The second dielectric virial coefficient in a two-site cell model

PROBLEM

The molar Clausius–Mossotti function of a gas with relative permittivity ε and molar volume V_m has the density expansion

Γ ≡ (ε − 1)V_m/(ε + 2) = A + B/V_m + C/V_m² + …  (1)

For a classical gas of identical molecules with dipole moment μ₀ and mean polarisability α₀ in a weak static field, the Buckingham–Pople statement is

A = (N_A/3ε₀)(α₀ + μ₀²/3kT),  (2)

B = (N_A²/3ε₀) ∫ ⟨[(α₁₂/2 − α₀) + (μ₁₂²/2 − μ₀²)/3kT] exp(−u₁₂/kT)⟩ d³r.  (3)

Here u₁₂, μ₁₂ and α₁₂ are the energy, the dipole vector and one third of the trace of the polarisability tensor of a pair at separation r in zero field. The brackets ⟨…⟩ denote the normalised, unweighted average over the orientations of both molecules, taken before the integral over r. The formulas are in SI units. A product written after a slash belongs to the denominator, so μ₀²/3kT means μ₀²/(3kT).

Examine this statement in the model defined by five premises.

1. The sample is a macroscopic sphere in vacuum, in a uniform applied field E along the laboratory axis Z. It contains N_c cells, each with two sites a distance d apart. Each site is allotted a volume v, so the sample volume is V = 2N_c v. One third of the cell axes lie along each of X, Y and Z.

2. A site is empty or holds one molecule. A molecule is a point dipole μ₀e with isotropic polarisability α₀. The unit vector e points in one of the six directions ±X, ±Y, ±Z.

3. Two molecules in a cell whose axis is the unit vector n have the Stockmayer energy

u₁₂ = 4u₀[(σ/d)¹² − (σ/d)⁶] − (μ₀²/4πε₀d³)Φ,
Φ = 3(e₁·n)(e₂·n) − e₁·e₂.  (4)

By definition this is the whole zero-field energy, with no induction energy added. The dipole moment of the pair includes the moments that the two molecules induce in each other.

4. Different cells are coupled through the Lorentz field alone: each cell feels E_mac + P/3ε₀, where E_mac is the macroscopic field in the sample and P is the polarisation.

5. The statistics are classical, and the response is taken to first order in E.

Use the abbreviations

y = μ₀²/(4πε₀d³kT),
a = α₀/(4πε₀d³), with a < 1/2,
w = exp{−(4u₀/kT)[(σ/d)¹² − (σ/d)⁶]}.

For the numbers, take a model gas that stands in for CH₃F at T = 323 K. Its parameters are assumed round values: μ₀ = 2 D, α₀/4πε₀ = 3 Å³, u₀/k = 200 K, σ = 3.5 Å, d = 4 Å and v = 200 Å³. All numerical results belong to the model and are not data for CH₃F.

(a) Relate Γ to the moment of the sample, and find the response of one molecule.
(b) Find the dipole moment and polarisability of a pair.
(c) Sum over the orientations of a pair.
(d) Find Γ in closed form at any filling of the sites, and read off A, B and C.
(e) Derive (3) for a gas and compare it with the model.
(f) Determine the sign of B and its form at weak coupling.
(g) Evaluate the model.
(h) Evaluate (3) for the same molecules with free rotation and continuous separation.

SOLUTION

(a) The sample and the single molecule

In a uniformly polarised sphere E_mac = E − P/3ε₀. By premise 4 the field on a cell is therefore E itself, and the cells are independent systems in the applied field. With P = ε₀(ε − 1)E_mac we get E = (ε + 2)E_mac/3, and hence (ε − 1)/(ε + 2) = P/3ε₀E. For N molecules with total moment M = PV and molar volume V_m = N_A V/N,

Γ = (N_A/3ε₀) M/(NE).  (5)

A single molecule has the energy −μ₀e·E − α₀E²/2. Four of its six directions are perpendicular to the field, one is along it and one is against it. Its averaged Boltzmann factor is

q₁ = exp(α₀E²/2kT) [2 + cosh(μ₀E/kT)]/3 = 1 + χ₁E²/2kT + O(E⁴),

χ₁ = α₀ + μ₀²/3kT.  (6)

The factor 1/3 is the mean square of a Cartesian component of e. A set of directions with this mean square along every axis must span three dimensions, and if it is closed under reversal it must contain at least three opposite pairs. Six directions are thus the fewest with both properties, and two sites are the fewest that can hold a pair.

(b) Moments of a pair

A point dipole m produces at the other site the field [3(m·n)n − m]/4πε₀d³. A component of m along the cell axis is thus multiplied by κ/4πε₀d³ with κ = 2, and each of the two transverse components by the same expression with κ = −1. The three components do not mix. For each of them the total moments m₁ and m₂ of the molecules obey

m₁ = μ₀e₁ + α₀E + κa m₂,
m₂ = μ₀e₂ + α₀E + κa m₁,

where e₁, e₂ and E stand for the components in that direction. The matrix of this system has the eigenvalues 1 − κa and 1 + κa, which are all positive for a < 1/2. Adding the equations gives

m₁ + m₂ = [μ₀(e₁ + e₂) + 2α₀E]/(1 − κa).

Mutual induction therefore multiplies the axial and transverse components by

f∥ = 1/(1 − 2a),  f⊥ = 1/(1 + a).  (7)

The zero-field dipole μ₁₂ has the axial part μ₀f∥(e₁ + e₂)∥ and the transverse part μ₀f⊥(e₁ + e₂)⊥. The polarisability tensor is diagonal, with the elements α_ii equal to 2α₀f∥, 2α₀f⊥ and 2α₀f⊥. The moment is minus the field derivative of the energy, so in a field along the cell direction i the pair has the energy

U₁₂ = u₁₂ − (μ₁₂)_i E − α_ii E²/2.  (8)

The mean polarisability is α₁₂ = 2α₀(f∥ + 2f⊥)/3. Putting the fractions over a common denominator gives

α₁₂/2 − α₀ = α₀δ,  δ = 2a²/[(1 − 2a)(1 + a)].  (9)

(c) The 36 orientation states

By (4) a state has the Boltzmann factor exp(−u₁₂/kT) = w exp(yΦ). The states fall into six classes.

Class                         States    Φ     μ₁₂²/μ₀²
both axial, parallel             2      2     4f∥²
both axial, opposed              2     −2     0
both transverse, parallel        4     −1     4f⊥²
both transverse, opposed         4      1     0
both transverse, crossed         8      0     2f⊥²
one axial, one transverse       16      0     f∥² + f⊥²

Adding the six rows and dividing by 36 gives the two averages that are needed:

G ≡ ⟨exp(−u₁₂/kT)⟩ = (w/9)(cosh 2y + 2 cosh y + 6),  (10)

S ≡ ⟨μ₁₂² exp(−u₁₂/kT)⟩/2μ₀²
  = (w/9){f∥²[exp(2y) + 2] + 2f⊥²[exp(−y) + 2]}.  (11)

We write H = S − G for their difference, so that

⟨(μ₁₂²/2 − μ₀²) exp(−u₁₂/kT)⟩ = μ₀²H.

Now expand q₂ = ⟨exp(−U₁₂/kT)⟩ in the field. Reversing both dipoles reverses μ₁₂ and leaves u₁₂ unchanged, so the odd powers of E vanish:

q₂ = G + (E²/2kT)⟨[α_ii + (μ₁₂)_i²/kT] exp(−u₁₂/kT)⟩ + O(E⁴).

One third of the cells feel the field axially and two thirds feel it transversely, and the two transverse directions are equivalent. The mean over cells therefore replaces α_ii by α₁₂ and (μ₁₂)_i² by μ₁₂²/3:

mean q₂ = G(1 + χ₂E²/2kT) + O(E⁴),

χ₂ = ⟨(α₁₂ + μ₁₂²/3kT) exp(−u₁₂/kT)⟩/G.  (12)

Thus χ₂ is the mean moment per unit field of a doubly occupied cell. Subtracting the single-molecule response (6) and using (9) to (11),

G(χ₂/2 − χ₁) = ⟨[(α₁₂/2 − α₀) + (μ₁₂²/2 − μ₀²)/3kT] exp(−u₁₂/kT)⟩
             = α₀δG + (μ₀²/3kT)H.  (13)

(d) Solution at any filling

Let λ be the activity of a molecule on a site, with the six orientations absorbed in it. A cell is empty, singly occupied in two ways, or doubly occupied. Its grand partition function is

ξ = 1 + 2λq₁ + λ²q₂.

In zero field every cell has the same value ξ₀ = 1 + 2λ + λ²G. The grand partition function Ξ of the sample is the product over the cells, so

ln Ξ = N_c [ln ξ₀ + (E²/2kT)(2λχ₁ + λ²Gχ₂)/ξ₀] + O(E⁴).  (14)

The zero-field probabilities of finding 0, 1 and 2 molecules in a cell are

p₀ = 1/ξ₀,  p₁ = 2λ/ξ₀,  p₂ = λ²G/ξ₀.

To first order in E, the molecule number N = λ ∂ln Ξ/∂λ is N_c(p₁ + 2p₂), and the moment M = kT ∂ln Ξ/∂E is N_c(p₁χ₁ + p₂χ₂)E. Introduce the filling of the sites,

θ = N/2N_c = p₁/2 + p₂ = N_A v/V_m.

Eliminating p₁ = 2(θ − p₂) gives

M/(NE) = χ₁ + (p₂/θ)(χ₂/2 − χ₁).  (15)

It remains to express p₂ through θ. The three probabilities satisfy Gp₁² = 4p₀p₂, which does not contain λ. With p₀ = 1 − 2θ + p₂ and the abbreviation g = G − 1, this relation becomes

g p₂² − (1 + 2gθ)p₂ + Gθ² = 0.  (16)

Its discriminant is Δ = 1 + 4gθ(1 − θ). The root that vanishes for the empty lattice is

p₂ = 2Gθ²/(1 + 2gθ + √Δ),  (17)

and it reaches 1 at θ = 1, as a full lattice requires. Insert (13), (15) and (17) in (5) and use θ = N_A v/V_m. The result is

Γ = A + (B/V_m) · 2/(1 + 2gθ + √Δ),  (18)

with

A = A_α + A_μ,  A_α = N_Aα₀/3ε₀,  A_μ = N_Aμ₀²/(9ε₀kT),

B = (N_A²v/3ε₀) G(χ₂/2 − χ₁) = B_α + B_μ,

B_α = N_A v A_α δG,  B_μ = N_A v A_μ H.  (19)

Equation (18) holds under premises 1 to 5, with no expansion in y, a or θ. Since √Δ = 1 + 2gθ + O(θ²), its last factor is 1 − 2gθ + O(θ²). The constants A and B in (19) are therefore the first two coefficients of (1), and the third is

C = −2g N_A v B.  (20)

For g > 0 the root (17) can be written as (1 + 2gθ − √Δ)/2g, whose singularities are the zeros of Δ. The zero nearest the origin lies at θ = −θ_c, where

θ_c = [√(1 + 1/g) − 1]/2.  (21)

The virial series of the model converges for θ < θ_c and diverges for θ > θ_c.

(e) Comparison with the general statement

Consider now a classical gas with continuous positions and orientations in the same spherical sample. All interactions are assigned to the molecules, so premise 4 is dropped. Equation (5) still holds, because it follows from the macroscopic electrostatics of the sphere. Let λ now be the activity per unit volume. The Mayer expansion is

ln Ξ/V = λq₁ + (λ²/2) ∫ (q₂ − q₁²) d³r + O(λ³).

In a sphere all directions of a given separation occur equally, so q₂ is averaged over the direction of r. It then has the form (12), with G and χ₂ depending on r. We require the integrals of G − 1 and Gχ₂ − 2χ₁ over r to converge, and the sphere to be large compared with the range of these two functions. To second order in the field,

q₂ − q₁² = G − 1 + (Gχ₂ − 2χ₁)E²/2kT.

Differentiating ln Ξ with respect to λ and E gives the number density ρ and the polarisation:

ρ = λ + λ² ∫ (G − 1) d³r + …,

P/E = λχ₁ + (λ²/2) ∫ (Gχ₂ − 2χ₁) d³r + …

The first series inverts to λ = ρ − ρ² ∫ (G − 1) d³r + …. Substitution in the second gives

P/E = ρχ₁ + ρ² ∫ G(χ₂/2 − χ₁) d³r + …  (22)

The inversion supplies the term −(G − 1)χ₁, which is why the Boltzmann factor in (3) multiplies the single-molecule terms as well as the pair terms. The factor 1/2 on α₁₂ and μ₁₂² comes from counting each pair once. With M/(NE) = P/(ρE), ρ = N_A/V_m and the first line of (13), equations (5) and (22) give (2) and (3).

To apply (3) to the model, fix molecule 1 on a site and replace ∫ d³r by v times the sum over the sites of molecule 2. There are three cases.

• Molecule 2 is on the same site. Double occupation is forbidden, so the Boltzmann factor and the contribution are zero.

• Molecule 2 is in another cell. Then u₁₂ = 0, α₁₂ = 2α₀ and μ₁₂²/2 − μ₀² = μ₀² e₁·e₂. The average of e₁·e₂ is zero, so these sites contribute nothing.

• Molecule 2 is on the partner site. By (13) the contribution is v[α₀δG + (μ₀²/3kT)H].

Multiplication by N_A²/3ε₀ reproduces (19). The Buckingham–Pople expression and the closed solution of the model thus give the same B for every y and every a < 1/2.

(f) Sign and weak coupling

Equations (10) and (11) can be rearranged to

9H/w = (f∥² − 1)[exp(2y) + 2] + 2(f⊥² − 1)[exp(−y) + 2] + sinh 2y − 2 sinh y.  (23)

For rigid dipoles, a = 0, the first two terms vanish and

H = (w/9)(sinh 2y − 2 sinh y) = (2w/9) sinh y (cosh y − 1) = w[y³/9 + O(y⁵)].  (24)

The term sinh 2y comes from the axial states, which favour parallel dipoles. The term −2 sinh y comes from the transverse states, which favour opposed dipoles. Their linear parts cancel because the three values of κ sum to zero, and the remainder is positive for y > 0.

For 0 < a < 1/2 the functions f∥² and f⊥² are convex in a and lie above their tangents at a = 0, so f∥² ≥ 1 + 4a and f⊥² ≥ 1 − 2a. The first two terms of (23) then sum to at least 4a[exp(2y) − exp(−y)], which is positive. Since δG is positive too, B > 0 for every polar molecule of this model.

Expanding jointly in a and y gives

δ = 2a² + …,  H/w = 6a² + (4/3)ay + …,  (25)

where the omitted terms are of third and higher order. Both a and y are proportional to d⁻³, and w tends to 1 at large separation, so for α₀ > 0 the pair contribution (13) falls there as d⁻⁶.

(g) Numbers

The assumed parameters give

y = 1.402,  a = 0.04688,  w = 1.845,
f∥ = 1.103,  f⊥ = 0.9552,  δ = 0.00463.

From (10) and (11),

G = 3.811,  S = 5.458,  H = 1.647.

The single-molecule terms are A_α = 7.568 cm³/mol and A_μ = 75.42 cm³/mol, so that

A = 82.99 cm³/mol.

With N_A v = 120.4 cm³/mol, equations (19) and (20) give

B_α = 16.1 cm⁶/mol²,
B_μ = 1.496 × 10⁴ cm⁶/mol²,
B = 1.498 × 10⁴ cm⁶/mol²,
C = −1.01 × 10⁷ cm⁹/mol³.

Rigid dipoles, by (24), would give B = 8200 cm⁶/mol². The polarisability thus raises B much more through the induced part of μ₁₂ than through B_α.

The table compares the closed form (18) with the two-term series. The columns V_m, Γ and A + B/V_m are in cm³/mol, and the permittivity follows from (18) as ε = (V_m + 2Γ)/(V_m − Γ).

V_m      θ        Γ from (18)    A + B/V_m    ε
10000    0.0120    84.39    84.49    1.0255
2000     0.0602    88.71    90.48    1.1392
500      0.241     97.59    112.94    1.7276

Here g > 0, so the last factor of (18) is less than 1 and the two-term series lies above the closed form. Equation (21) gives θ_c = 0.0822, which corresponds to V_m = 1470 cm³/mol. The first two rows lie inside the range of convergence of the virial series and the third lies outside it.

The closed form (18) is compared with the two-term and three-term series in the figure, as a function of the filling θ at T = 323 K with the assumed parameters. All three start from A = 82.99 cm³/mol with the same slope, and the two series then lie on opposite sides of the closed form. Beyond θ_c = 0.0822 the closed form continues to rise, while the two-term series overshoots it more and more and the three-term series passes through a maximum and falls.

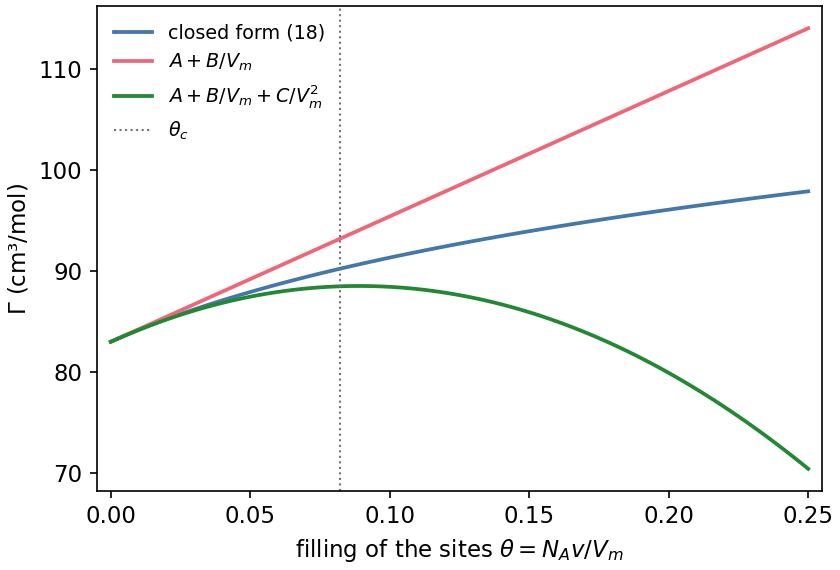

(h) Free rotation and continuous separation

Keep (4), (7) and (9), replace d by the variable r in y, a and w, and let e₁ and e₂ range over the unit sphere. Put c = e₁·n. Then Φ = e₂·h, where h = 3cn − e₁ has the axial component 2c, the transverse part −e₁⊥ and the length s = √(1 + 3c²). At fixed e₁ the averages over e₂ are

average of exp(y e₂·h) = i₀(ys),
average of e₂ exp(y e₂·h) = i₁(ys) h/s,

with i₀(x) = (sinh x)/x and i₁(x) = di₀/dx.

The energy is symmetric under exchange of the molecules. Inside the average, μ₁₂²/2μ₀² may therefore be replaced by

f∥²(c² + c e₂·n) + f⊥²(1 − c² + e₁⊥·e₂⊥).

The remaining integrands are even in c, and (10) and (11) become

G_free = w ∫₀¹ i₀(ys) dc,

S_free = w ∫₀¹ {[f∥²c² + f⊥²(1 − c²)] i₀(ys) + [2f∥²c² − f⊥²(1 − c²)] i₁(ys)/s} dc.  (26)

Write H_free = S_free − G_free. The series i₀ = 1 + x²/6 + … and i₁ = x/3 + x³/30 + … show that through first order in y

H_free/w = (f∥² + 2f⊥²)/3 − 1 + (2y/9)(f∥² − f⊥²),

which is also the expansion of (23) to that order. The leading terms (25) are thus common to both sets of orientations. For α₀ > 0 the integrand of (3) falls as r⁻⁶, and the integral converges at large r.

For rigid dipoles the leading term is

H_free/w = (y³/30) ∫₀¹ (3c² − 1)(1 + 3c²) dc + … = 2y³/75 + …,

which has the sign and the power of (24) but a smaller coefficient. At r = d, with the full polarisability, (26) gives G_free = 3.38 and H_free = 0.587, against G = 3.81 and H = 1.65 for six directions.

For the radial integral, add an assumed hard core at r_c = 0.75σ. There a = 0.166, so the condition a < 1/2 holds at every allowed separation. Equation (3) reads

B_free = 4πN_A ∫ [A_α δ G_free + A_μ H_free] r² dr,  (27)

with r running from r_c to infinity. Integrating the power series of i₀ and i₁ term by term over c, and then integrating numerically over r, gives 25.7 cm⁶/mol² for the polarisability term and 9350 cm⁶/mol² for the dipole term. Their sum is

B_free = 9376 cm⁶/mol².

The cell model has B/B_free = 1.60. Its B is proportional to the assumed site volume, and it would equal B_free for v = 125 Å³. Both coefficients are values of the one expression (3): the cell model evaluates it on 36 orientation states at a single separation with the weight v, and the freely rotating Stockmayer gas evaluates it over all orientations and all separations beyond r_c.